# No more rounds for the 8× run

Hi Tevita,

You asked whether the two-die stack at 8 × 40.5 W needs more rounds to settle. Each round computes leakage and heat conduction from the present temperatures, then the new temperatures that follow. Please follow the orange staircase in panel (b) and watch the size of its steps.

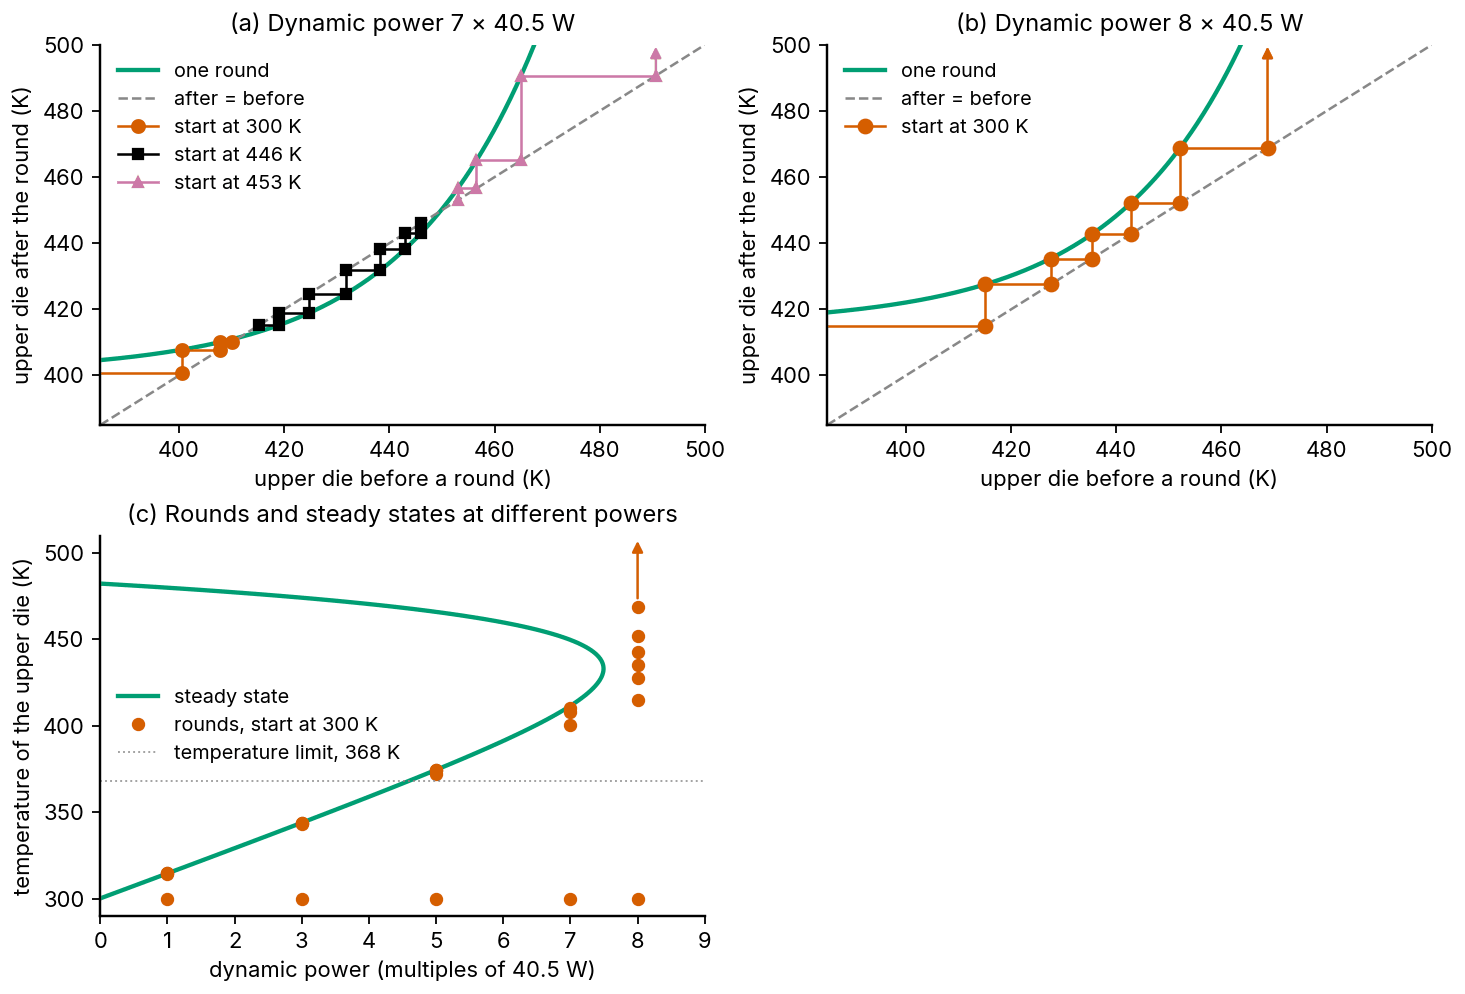

My answer is no: stop the run. The steps do shrink at first, as they would on the way to a steady state, but then they grow again. The staircase is squeezing through the narrowest part of the gap between the teal curve and the dashed line. A steady state needs the two to meet, because only there does a round return the temperature it was given. At 8× they don't, so a better solver wouldn't help either.

At 7× they meet twice. At the lower crossing the teal curve is flatter than the dashed line, so a small error shrinks each round. At the upper one it is steeper, and errors grow: the black and pink staircases start on either side and both move away.

More dynamic power lifts the teal curve. Leakage bends it upwards, since it grows e-fold every 24 K. The two crossings therefore approach each other, merge and vanish together.

You can estimate where. In (a) the curve sags at most about 7 K below the dashed line; in (b) it clears the line by about 7 K at the narrowest point. One extra unit of power thus lifts it by about 14 K, and half a unit should make it just touch. That gives 7.5 × 40.5 W ≈ 304 W. The tip of the teal curve in (c) confirms this, and its height tells you the temperature at which the two states merge.

For the power cap, though, don't use the tip. Use the point where the lower branch in (c) meets the dotted line, and multiply by 40.5 W. The die reaches its temperature limit well before the steady state disappears.

Best,
Ilse

Time and hardware: the run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
